# Appendix A. Effective thickness in attenuated total reflection

## A.1 Result and conventions

A plane wave of vacuum wavelength $\lambda$ travels in a lossless medium of real refractive index $n_1$, which fills $z<0$. It meets the plane $z=0$ at the angle $\theta$ from the normal, with $0<\theta<\pi/2$. A weak absorber fills $z>0$. Both media are homogeneous, isotropic, linear and nonmagnetic. The plane of incidence is the $xz$ plane. In s polarization the electric field points along $y$; in p polarization the magnetic field does.

Fields vary as $e^{-i\omega t}$, so a positive imaginary part of the refractive index describes absorption. The absorber has the index $n_2+i\kappa$, with $n_2>0$ and $\kappa\ge 0$. With $k_0=2\pi/\lambda$, the intensity of a plane wave travelling along $z$ in the bulk absorber falls as $e^{-2k_0\kappa z}$. The absorption coefficient to base $e$ is therefore

$$\alpha=2k_0\kappa=\frac{4\pi\kappa}{\lambda}. \tag{A1}$$

The abbreviations used throughout are

$$n_{21}=\frac{n_2}{n_1},\quad u=n_{21}^2,\quad \lambda_1=\frac{\lambda}{n_1},\quad \sigma=\sqrt{\sin^2\theta-u},\quad D=(1+u)\sin^2\theta-u. \tag{A2}$$

The angle lies above the critical angle, $\sin\theta>n_{21}$, with $n_{21}<1$. Hence $\sigma$ is real and positive. Also $D>(1+u)u-u=u^2>0$.

The effective thickness $d_e$ is defined by the first-order loss of reflectance at fixed $\theta$, $\lambda$, $n_1$ and $n_2$:

$$1-R=\alpha d_e+O(\alpha^2). \tag{A3}$$

A path of length $d$ through the bulk absorber removes the fraction $1-e^{-\alpha d}=\alpha d+O(\alpha^2)$ of the intensity. Thus $d_e$ is the bulk path that gives the same first-order loss as one reflection. The result to be derived is

$$d_{e,s}=\frac{n_{21}\lambda_1\cos\theta}{\pi(1-n_{21}^2)\sqrt{\sin^2\theta-n_{21}^2}}, \tag{A4}$$

$$\frac{d_{e,p}}{d_{e,s}}=\frac{2\sin^2\theta-n_{21}^2}{(1+n_{21}^2)\sin^2\theta-n_{21}^2}. \tag{A5}$$

The ratio equals 2 at $\theta=\pi/4$, provided that this angle lies above the critical angle, that is, $n_{21}^2<1/2$.

## A.2 First derivation: power dissipated by the evanescent field

**Energy balance.** Let $a$ and $b$ be the incident and reflected amplitudes at a plane in medium 1. One tangential field is proportional to $a+b$ and the other to $a-b$, with a real factor between them because medium 1 is lossless. The time-averaged energy flux along $z$ is therefore proportional to

$$\mathrm{Re}\,[(a+b)(a-b)^*]=|a|^2-|b|^2 .$$

The net flux toward the interface is the incident flux times $1-R$. The field vanishes as $z\to\infty$, so Poynting's theorem equates this net flux to the power dissipated in the absorber.

The relative permittivity of the absorber is $\varepsilon_2=(n_2+i\kappa)^2$. By (A1), its imaginary part is

$$\mathrm{Im}\,\varepsilon_2=2n_2\kappa=\frac{n_2\alpha}{k_0}.$$

The dissipated power per volume is $\tfrac12\omega\varepsilon_0\,\mathrm{Im}\,\varepsilon_2\,|\mathbf E|^2$. This expression already carries one factor $\alpha$. To first order, the field can therefore be evaluated at $\alpha=0$.

**Depth integral.** At $\alpha=0$ the field in the absorber varies as $e^{ik_xx-qz}$, where the wave equation gives

$$k_x=k_0n_1\sin\theta,\qquad q=\sqrt{k_x^2-k_0^2n_2^2}=k_0n_1\sigma=\frac{2\pi\sigma}{\lambda_1}. \tag{A6}$$

Let $E_i$ be the incident electric amplitude and $\mathbf E(0^+)$ the field just inside the absorber. Define $F=|\mathbf E(0^+)|^2/|E_i|^2$. Since $\int_0^\infty e^{-2qz}\,dz=1/(2q)$ and $\omega/k_0=c$, the dissipated power per area is

$$P=\tfrac12\,c\,\varepsilon_0\,n_2\,\alpha\,\frac{F|E_i|^2}{2q}.$$

The incident flux along the normal is $\tfrac12c\varepsilon_0n_1|E_i|^2\cos\theta$. Division gives

$$d_e=\frac{n_{21}F}{2q\cos\theta}. \tag{A7}$$

It remains to find $F$ for each polarization.

**s polarization.** The normal wave number in medium 1 is $k_z=k_0n_1\cos\theta$. For unit incident amplitude, the electric field is $e^{ik_zz}+r_se^{-ik_zz}$ in medium 1 and $t_se^{-qz}$ in medium 2, with a common factor $e^{ik_xx}$. Continuity of $E_y$ and of $\partial_zE_y$ requires

$$1+r_s=t_s,\qquad 1-r_s=i\frac{q}{k_z}t_s=i\frac{\sigma}{\cos\theta}t_s .$$

The second condition expresses continuity of the tangential magnetic field. Adding the two equations gives

$$t_s=\frac{2\cos\theta}{\cos\theta+i\sigma}.$$

Since $\cos^2\theta+\sigma^2=1-u$,

$$F_s=|t_s|^2=\frac{4\cos^2\theta}{1-u}. \tag{A8}$$

Insertion of (A8) and (A6) into (A7) yields

$$d_{e,s}=\frac{n_{21}}{2\cos\theta}\,\frac{\lambda_1}{2\pi\sigma}\,\frac{4\cos^2\theta}{1-u}=\frac{n_{21}\lambda_1\cos\theta}{\pi(1-u)\sigma},$$

which is (A4).

**p polarization.** Let $r_p$ and $t_p$ refer to the magnetic amplitude $H_y$. Continuity of $H_y$ and of $\varepsilon^{-1}\partial_zH_y$, the latter being continuity of $E_x$, requires

$$1+r_p=t_p,\qquad 1-r_p=i\frac{n_1^2q}{n_2^2k_z}t_p=i\frac{\sigma}{u\cos\theta}t_p .$$

Hence

$$t_p=\frac{2u\cos\theta}{u\cos\theta+i\sigma},\qquad |t_p|^2=\frac{4u^2\cos^2\theta}{u^2\cos^2\theta+\sigma^2}.$$

The denominator factorizes:

$$u^2(1-\sin^2\theta)+\sin^2\theta-u=(1-u^2)\sin^2\theta-u(1-u)=(1-u)D. \tag{A9}$$

The electric field follows from $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E$. In the absorber at $\alpha=0$,

$$E_x=\frac{iq}{\omega\varepsilon_0n_2^2}H_y,\qquad E_z=-\frac{k_x}{\omega\varepsilon_0n_2^2}H_y .$$

The two components add in the squared magnitude, which contains

$$k_x^2+q^2=k_0^2n_1^2(\sin^2\theta+\sigma^2)=k_0^2n_1^2(2\sin^2\theta-u).$$

For the incident wave, $|E_i|=k_0n_1|H_i|/(\omega\varepsilon_0n_1^2)$. The ratio of the squared electric amplitudes is

$$F_p=\frac{2\sin^2\theta-u}{u^2}|t_p|^2=\frac{4\cos^2\theta\,(2\sin^2\theta-u)}{(1-u)D}. \tag{A10}$$

The prefactor in (A7) is the same for both polarizations. Therefore $d_{e,p}/d_{e,s}=F_p/F_s=(2\sin^2\theta-u)/D$, which is (A5). At $\theta=\pi/4$ the numerator is $1-u$ and the denominator is $(1-u)/2$, so the ratio is 2.

## A.3 Second derivation: continuation of the reflection phase

**Reflection coefficient from a field ratio.** This route uses neither the dissipated power nor the field strength in the absorber. Let

$$\tilde u=\left(\frac{n_2+i\kappa}{n_1}\right)^2,\qquad \tilde\sigma=\sqrt{\sin^2\theta-\tilde u},\qquad \mathrm{Re}\,\tilde\sigma>0 .$$

The sign of the root selects the field that decays as $z\to\infty$. In the absorber, the logarithmic derivative of the field along $z$ is $-k_0n_1\tilde\sigma$. In s polarization, $\partial_zE_y/E_y$ is continuous at $z=0$, so

$$ik_0n_1\cos\theta\,\frac{1-r_s}{1+r_s}=-k_0n_1\tilde\sigma .$$

In p polarization, $\partial_zH_y/(\varepsilon H_y)$ is continuous, which divides the right side by $\tilde u$ when both sides are multiplied by $n_1^2$. Both cases have the form

$$r=\frac{1-iX}{1+iX},\qquad X_s=\frac{\tilde\sigma}{\cos\theta},\qquad X_p=\frac{\tilde\sigma}{\tilde u\cos\theta}. \tag{A11}$$

**From phase to loss.** At $\kappa=0$, $X$ is real and $r=e^{i\phi}$ with

$$\phi(u)=-2\arctan X(u). \tag{A12}$$

Thus $|r|=1$, which is total reflection. Near the real value $u$, with $0<u<\sin^2\theta$, the function $\phi$ is analytic: the root does not vanish, $u$ is not zero, and $1+X^2>0$. For small $\kappa$, the reflection coefficient is therefore $e^{i\phi(\tilde u)}$, and

$$-\ln R=-\ln|r|^2=2\,\mathrm{Im}\,\phi(\tilde u). \tag{A13}$$

The complex argument is

$$\tilde u=u-\frac{\kappa^2}{n_1^2}+i\eta,\qquad \eta=\frac{2n_{21}\kappa}{n_1}=\frac{n_{21}\lambda_1\alpha}{2\pi}. \tag{A14}$$

The Taylor coefficients of $\phi$ about a real point are real. Even powers of $i\eta$ therefore contribute nothing to the imaginary part. The real shift in $\tilde u$ is of second order and changes the term linear in $\eta$ at third order. Consequently

$$-\ln R=2\eta\,\phi'(u)+O(\alpha^3),\qquad d_e=\frac{n_{21}\lambda_1}{\pi}\phi'(u). \tag{A15}$$

The effective thickness is thus proportional to the slope of the total-reflection phase with respect to the squared index ratio.

**s polarization.** Since $d\sigma/du=-1/(2\sigma)$ and $1+X_s^2=(1-u)/\cos^2\theta$ at $\kappa=0$,

$$\phi_s'=-\frac{2}{1+X_s^2}\left(-\frac{1}{2\sigma\cos\theta}\right)=\frac{\cos\theta}{(1-u)\sigma}. \tag{A16}$$

With (A15), this is (A4).

**p polarization.** The derivative of $X_p$ contains

$$\frac{d}{du}\frac{\sigma}{u}=-\frac{1}{2\sigma u}-\frac{\sigma}{u^2}=-\frac{u+2\sigma^2}{2\sigma u^2}=-\frac{2\sin^2\theta-u}{2\sigma u^2}.$$

Furthermore, $u^2\cos^2\theta\,(1+X_p^2)=u^2\cos^2\theta+\sin^2\theta-u$. Replacing $\cos^2\theta$ by $1-\sin^2\theta$ and collecting terms turns this into $(1-u)D$. Hence

$$\phi_p'=\frac{2\sin^2\theta-u}{\sigma u^2\cos\theta}\,\frac{u^2\cos^2\theta}{(1-u)D}=\frac{\cos\theta\,(2\sin^2\theta-u)}{(1-u)D\,\sigma}. \tag{A17}$$

Division by (A16) gives (A5).

**The factor 2.** At $\theta=\pi/4$ the phase route gives the factor without any derivative. There $\cos^2\theta-\tilde\sigma^2=\tilde u$, so squaring the s coefficient gives

$$r_s^2=\frac{\tilde u-2i\tilde\sigma\cos\theta}{\tilde u+2i\tilde\sigma\cos\theta}=\frac{\tilde u\cos\theta-i\tilde\sigma}{\tilde u\cos\theta+i\tilde\sigma}=r_p .$$

The middle step multiplies numerator and denominator by $\cos\theta$ and uses $2\cos^2\theta=1$. Thus $R_p=R_s^2$ and $-\ln R_p=-2\ln R_s$. The first-order terms give $d_{e,p}=2d_{e,s}$.

## A.4 Evaluation for a dielectric on ZnSe

The model system is an interlayer dielectric that fills the half-space next to a ZnSe internal reflection element. The angle of incidence is 60° and the wavenumber is $\nu=1/\lambda=$ 1500 cm⁻¹. The dielectric has an assumed index $n_2=$ 1.45 and an assumed absorption coefficient $\alpha=$ 100 cm⁻¹.

For ZnSe a lossless single-oscillator permittivity is assumed:

$$n_1^2=\varepsilon_\infty\frac{\nu_{LO}^2-\nu^2}{\nu_{TO}^2-\nu^2}. \tag{A18}$$

Its inputs are compiled values: $\varepsilon_\infty=$ 5.9 at 300 K (Rakita 2019), and $\nu_{LO}=$ 252 cm⁻¹ and $\nu_{TO}=$ 213 cm⁻¹ (Talwar 2016, temperature not stated). They give $n_1=$ 2.419, $n_{21}=$ 0.5994 and $\lambda_1=$ 2.76 µm. The critical angle is 36.8°, below the chosen angle. The amplitude decay length $1/q$ is 0.702 µm.

The table compares the first-order loss with the reflectance calculated from (A11) at the full complex index.

| Quantity | s polarization | p polarization |
|---|---:|---:|
| $d_e$ (µm) | 0.657 | 1.13 |
| $\alpha d_e$ | 0.0065655 | 0.011344 |
| $1-R$ from (A11) | 0.0065438 | 0.011280 |
| $-\ln R$ from (A11) | 0.0065653 | 0.011344 |

The first-order loss agrees with $1-R$ to within one percent for both polarizations. The ratio $d_{e,p}/d_{e,s}$ is 1.728. In this model $d_{e,s}$ is smaller than $1/q$ and $d_{e,p}$ is larger: the effective thickness includes the field strength at the interface as well as the decay length.

The effective thicknesses $d_{e,s}$ and $d_{e,p}$ are compared with the amplitude decay length $1/q$ as the angle of incidence varies, at fixed $\nu=$ 1500 cm⁻¹, $n_1=$ 2.419 and $n_2=$ 1.45. Both thicknesses exceed $1/q$ at the smallest angles shown and vanish at grazing incidence, where $1/q$ stays finite. The s curve crosses below $1/q$ at a smaller angle than the p curve, and the angle used in the table lies between the two crossings.

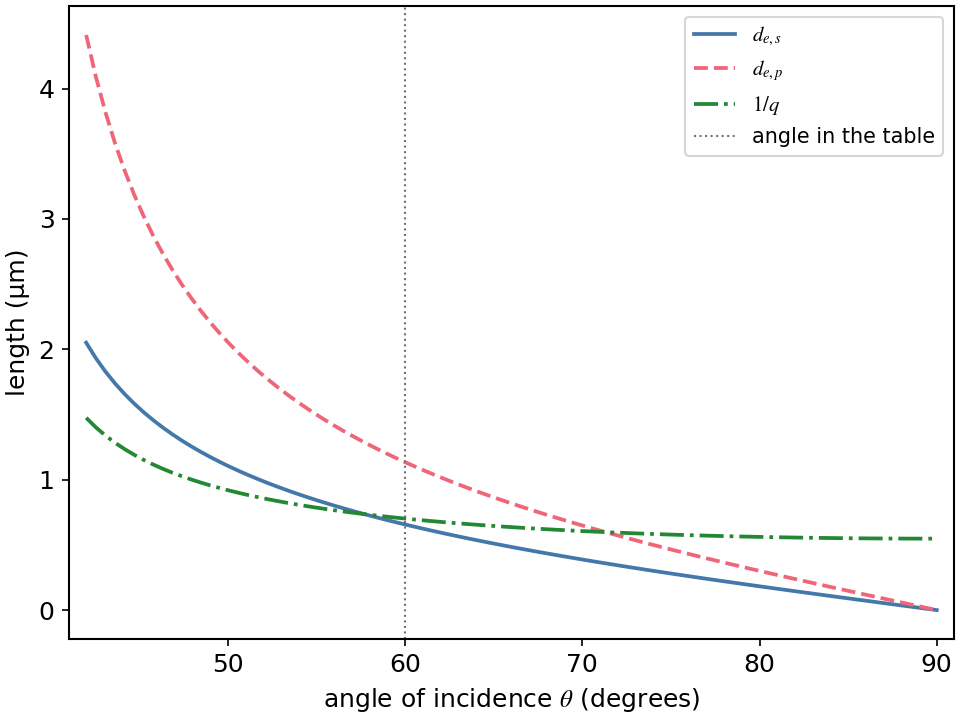

The position of the ratio relative to 2 follows from (A5):

$$\frac{d_{e,p}}{d_{e,s}}-2=\frac{n_{21}^2(1-2\sin^2\theta)}{D}. \tag{A19}$$

Since $D>0$, the ratio is below 2 for angles above 45°, as it is here. Its derivative with respect to $\sin^2\theta$ is $-u(1-u)/D^2$, which is negative. The ratio therefore falls steadily from its limit $1/n_{21}^2$ at the critical angle to its limit $2-n_{21}^2$ at grazing incidence. The latter exceeds 1, so $d_{e,p}>d_{e,s}$ throughout this range.

## A.5 What each route assumes

**Premises common to both routes.** The interface is plane and sharp, the incident field is a plane wave, and the media have the properties stated in A.1. The absorber has no second boundary. The angle stays fixed above the critical angle while $\alpha$ tends to zero, so $\sigma$ does not vanish in this limit. The real index $n_2$ is held fixed as $\alpha$ changes.

**The power route.** This derivation assumes Poynting's theorem and a local dissipation density proportional to $\mathrm{Im}\,\varepsilon_2|\mathbf E|^2$. It also assumes that the field tends continuously to its lossless form as $\alpha\to0$. That allows the lossless field to be used in a term already linear in $\alpha$. It needs the electric field inside the absorber, including both components in p polarization.

The local form of the dissipation permits an extension. If $n_2$ is uniform but the weak absorption coefficient depends on depth, the same energy balance gives

$$1-R=\frac{n_{21}F}{\cos\theta}\int_0^\infty\alpha(z)e^{-2qz}\,dz \tag{A20}$$

to first order in $\alpha(z)$, for bounded $\alpha(z)$. A constant $\alpha$ returns (A7).

**The phase route.** This derivation assumes that the absorber is described by one complex index, uniform in depth, and that the decaying root is chosen. It also assumes that the lossless reflection has unit modulus and that its phase is analytic in the squared index ratio. It needs the ratio of tangential fields at the interface, with no depth integral and no expression for dissipated power.

Its additional result is the next order. Equation (A15) contains no term in $\alpha^2$, so

$$R=e^{-\alpha d_e}+O(\alpha^3),\qquad 1-R=\alpha d_e-\tfrac12(\alpha d_e)^2+O(\alpha^3). \tag{A21}$$

Under the common premises, the effective thickness therefore reproduces the exponential law of a bulk path through second order in $\alpha$.